# Precursor depletion in a hot-wall batch tube when deposition expands the gas

Undiluted disilane deposits silicon by the overall surface reaction

$$\mathrm{Si_2H_6(g)\;\rightarrow\;2\,Si(s)+3\,H_2(g)} .$$

One mole of gas disappears and three appear, so the gas flow grows along the tube. I want the fraction of precursor consumed, and the deposition rate, at every position along the wafer load.

## Premises and conventions

1. The reactor is in steady state. The gas is ideal, with the same temperature $T$ and pressure $p$ throughout the reacting zone.
2. The flow is plug flow. At each axial position $z$ the composition is uniform over the cross-section, including the gaps between wafers and the gas touching the surfaces. Species are carried along the tube by the net flow, without axial diffusion.
3. The precursor A reacts on the surfaces at the rate $k c_A$ per unit area, where $c_A$ is its molar concentration and $k$ is the same for all surfaces. There is no gas-phase reaction.
4. Each mole of A consumed changes the amount of gas by $b$ moles. Here $b$ is the number of moles of gaseous product minus the one mole of A. The products enter the gas where A is consumed, and the other feed gases do not react.
5. The feed has total molar flow $F_0$ and precursor mole fraction $y_0$, with $0<y_0\le 1$.

I write $e=b\,y_0$ and take $e>-1$. The letter $e$ keeps this meaning throughout, and exponentials are written $\exp$. For undiluted disilane $b=3-1=2$ and $y_0=1$, hence $e=2$.

As coordinate I use $A$, the reacting area lying upstream of $z$. It runs from $0$ at the inlet to the total area $S$ at the outlet. This lets me treat wafers and tube wall together.

## Step 1: the two mole balances

Let $F_A$ be the molar flow of precursor and $F$ the total molar flow. In steady state, what the surface element $dA$ consumes is missing from the flow behind it, and the net gas produced there is added:

$$\frac{dF_A}{dA}=-k c_A,\qquad \frac{dF}{dA}=+b\,k c_A .$$

I multiply the first balance by $b$ and add the second. The reaction rate cancels:

$$\frac{d}{dA}\left(F+bF_A\right)=0
\quad\Rightarrow\quad
F+bF_A=F_0+b\,y_0F_0 .$$

The conversion $X$ is defined by $F_A=y_0F_0(1-X)$, so $X=0$ at the inlet. Inserting this gives

$$F=F_0+b\,y_0F_0X=F_0(1+eX).$$

For undiluted disilane I can check this by counting molecules. Per mole fed, $1-X$ moles of disilane remain and $3X$ moles of hydrogen have formed, which makes $1+2X$ in total.

## Step 2: the local concentration

By premise 1 the total gas concentration is $c=p/(RT)$ everywhere, with $R$ the gas constant. By premise 2 the mole fraction of A equals its share of the molar flow. Therefore

$$c_A=c\,\frac{F_A}{F}=c\,y_0\,\frac{1-X}{1+eX}.$$

The numerator describes consumption. The denominator describes, for $e>0$, dilution by the gas that the reaction adds. The open cross-section does not enter, because a ratio of flows fixes the composition.

## Step 3: the differential equation

With $dF_A=-y_0F_0\,dX$ the precursor balance becomes

$$y_0F_0\frac{dX}{dA}=k\,c\,y_0\,\frac{1-X}{1+eX}.$$

The factor $y_0$ cancels on both sides, but it survives inside $e$. I define the volumetric feed rate at reactor temperature and pressure, and a dimensionless area:

$$Q_0=\frac{F_0}{c}=\frac{F_0RT}{p},\qquad \theta=\frac{kA}{Q_0}.$$

At the outlet $\theta$ equals the Damköhler number

$$\mathrm{Da}=\frac{kS}{Q_0}=\frac{kSp}{F_0RT}.$$

The equation to solve is then

$$\frac{dX}{d\theta}=\frac{1-X}{1+eX},\qquad X(0)=0 .$$

## Step 4: integration

Separating the variables, I need the integral of $(1+eX)/(1-X)$. Writing $1+eX=(1+e)-e(1-X)$ splits the integrand:

$$\frac{1+eX}{1-X}=\frac{1+e}{1-X}-e .$$

Integration from the inlet to a position with conversion $X$ gives

$$-(1+e)\ln(1-X)-eX=\theta .$$

At the outlet $\theta=\mathrm{Da}$, and the depletion law reads

$$\boxed{-(1+e)\ln(1-X)-eX=\mathrm{Da}}$$

For $e>-1$ and $0\le X<1$ the integrand is positive, so the left side rises steadily with $X$. It starts at zero and diverges as $X\to1$. Each finite $\mathrm{Da}\ge0$ therefore belongs to one conversion below 1.

## Step 5: solving for the conversion

Let $u=1-X$ and $s=e/(1+e)$, with $e\ne0$. Dividing the law by $-(1+e)$ and collecting terms, I get

$$\ln u-su=-\frac{\theta+e}{1+e}.$$

Exponentiating and multiplying by $-s$ gives

$$(-su)\exp(-su)=-s\exp\!\left(-\frac{\theta+e}{1+e}\right).$$

The Lambert function $W$ is defined by $W(x)\exp[W(x)]=x$, hence

$$X=1+\frac{1+e}{e}\,W_0\!\left[-\frac{e}{1+e}\exp\!\left(-\frac{\theta+e}{1+e}\right)\right].$$

The principal branch $W_0$ is the right one. For $e>0$ we have $0<su\le s<1$, so $-su$ lies above $-1$. For $-1<e<0$ the argument is positive, where the real solution is unique. For $e=0$ the depletion law itself gives $X=1-\exp(-\theta)$.

## Step 6: the deposition-rate profile

The local deposition rate is proportional to $c_A$. Relative to the inlet it is

$$r=\frac{c_A}{c\,y_0}=\frac{1-X}{1+eX}.$$

To see how it falls, I differentiate:

$$\frac{dr}{dX}=-\frac{1+e}{(1+eX)^2},\qquad \frac{dX}{d\theta}=r .$$

Since $1+er=(1+e)/(1+eX)$, the chain rule gives

$$\frac{d\ln r}{d\theta}=-\frac{(1+er)^2}{1+e}.$$

At the inlet $r=1$, and the relative decay rate is $1+e$. Far downstream $r\to0$, and it approaches $1/(1+e)$. Without expansion it is 1 everywhere. For $e>0$ the profile thus starts steeper than the constant-flow exponential and ends with a smaller relative decay rate.

Conversion responds differently. I rewrite the left side of the depletion law as

$$-\ln(1-X)+e\left[-\ln(1-X)-X\right].$$

The bracket is positive for $0<X<1$, so at fixed $\mathrm{Da}>0$ a larger $e$ requires a smaller $X$.

For design I want the $\mathrm{Da}$ that belongs to a prescribed outlet ratio $r$. Inverting the definition of $r$ gives

$$X=\frac{1-r}{1+er},\qquad 1-X=\frac{(1+e)r}{1+er},$$

and the depletion law becomes

$$\mathrm{Da}=(1+e)\ln\frac{1+er}{(1+e)r}-\frac{e(1-r)}{1+er}.$$

Finally, $dX=r\,d\theta$ means that the area-averaged rate, divided by the inlet rate, is $X/\mathrm{Da}$ with $X$ taken at the outlet.

## Numerical illustration: a disilane batch

I take a model tube at 750 K and 30 Pa, fed with 7.5 × 10⁻⁵ mol/s of undiluted disilane. It holds 100 wafers of diameter 200 mm, spread evenly over a length of 1 m, inside a tube of inner diameter 300 mm. The reacting area consists of both wafer faces and the cylindrical wall, and I spread it uniformly along the length. For the surface rate constant I use an assumed value of 1 mm/s, so the results below are those of the model.

The area is

$$S=2N\frac{\pi d_w^2}{4}+\pi d_tL ,$$

where $N$ is the number of wafers, $d_w$ their diameter, $d_t$ the tube diameter and $L$ the length. This gives $S=$ 7.23 m². The feed rate at reactor conditions is $Q_0=$ 0.0156 m³/s, and hence $\mathrm{Da}=$ 0.463.

With $e=2$ the equation for the outlet is

$$-3\ln(1-X)-2X=\mathrm{Da}.$$

Uniform area makes $\theta=\mathrm{Da}\,z/L$, so the same equation with $\theta$ on the right side gives the profile:

| $z/L$ | Conversion $X$ | Relative rate $r$ |
|---|---|---|
| 0 | 0 | 1 |
| 1/4 | 0.0998 | 0.750 |
| 1/2 | 0.178 | 0.606 |
| 3/4 | 0.242 | 0.511 |
| 1 | 0.297 | 0.441 |

The total molar flow at the outlet is 1.59 times the feed. Each disilane molecule leaves two silicon atoms, so silicon is deposited at $2kp/(k_BT)$ atoms per unit area and time at the inlet, with $k_B$ the Boltzmann constant. That is 5.79 × 10¹⁴ cm⁻² s⁻¹, and at the outlet it has fallen to 2.55 × 10¹⁴ cm⁻² s⁻¹.

Had I ignored the expansion, the same $\mathrm{Da}$ would have given an outlet conversion of 0.371 and a relative rate of 0.629. The constant-flow formula overestimates both the precursor consumption and the outlet deposition rate here.

Does the constant-flow formula overestimate the outlet rate at every Damköhler number? The plot compares the relative outlet rate $r$ for undiluted disilane, with $e=2$ held fixed, with the constant-flow exponential. The curves cross at $\mathrm{Da}=$ 1.93, well above the value of this batch, and beyond the crossing the constant-flow formula underestimates the rate.

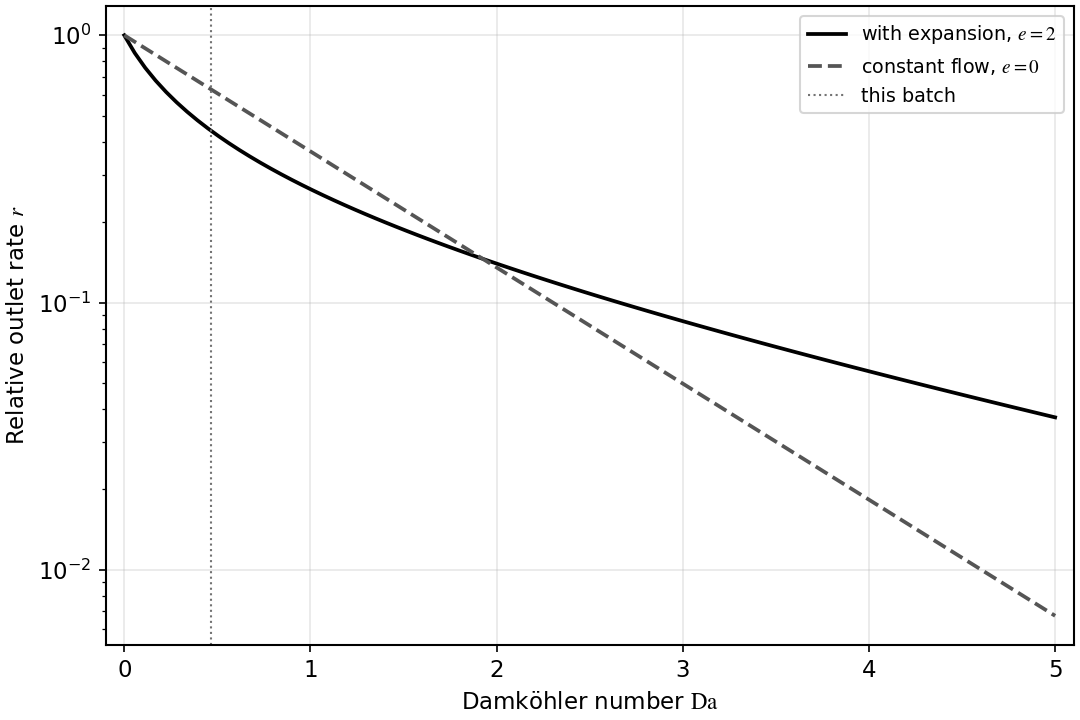

Now I ask for an outlet rate of 0.9 times the inlet rate, keeping $T$, $p$, $k$ and $S$ fixed. The design formula gives $\mathrm{Da}=$ 0.0377, and from $F_0=kSp/(RT\,\mathrm{Da})$ the required feed is 9.23 × 10⁻⁴ mol/s. This is 2.80 times the feed that the constant-flow formula $\mathrm{Da}=-\ln r$ would prescribe.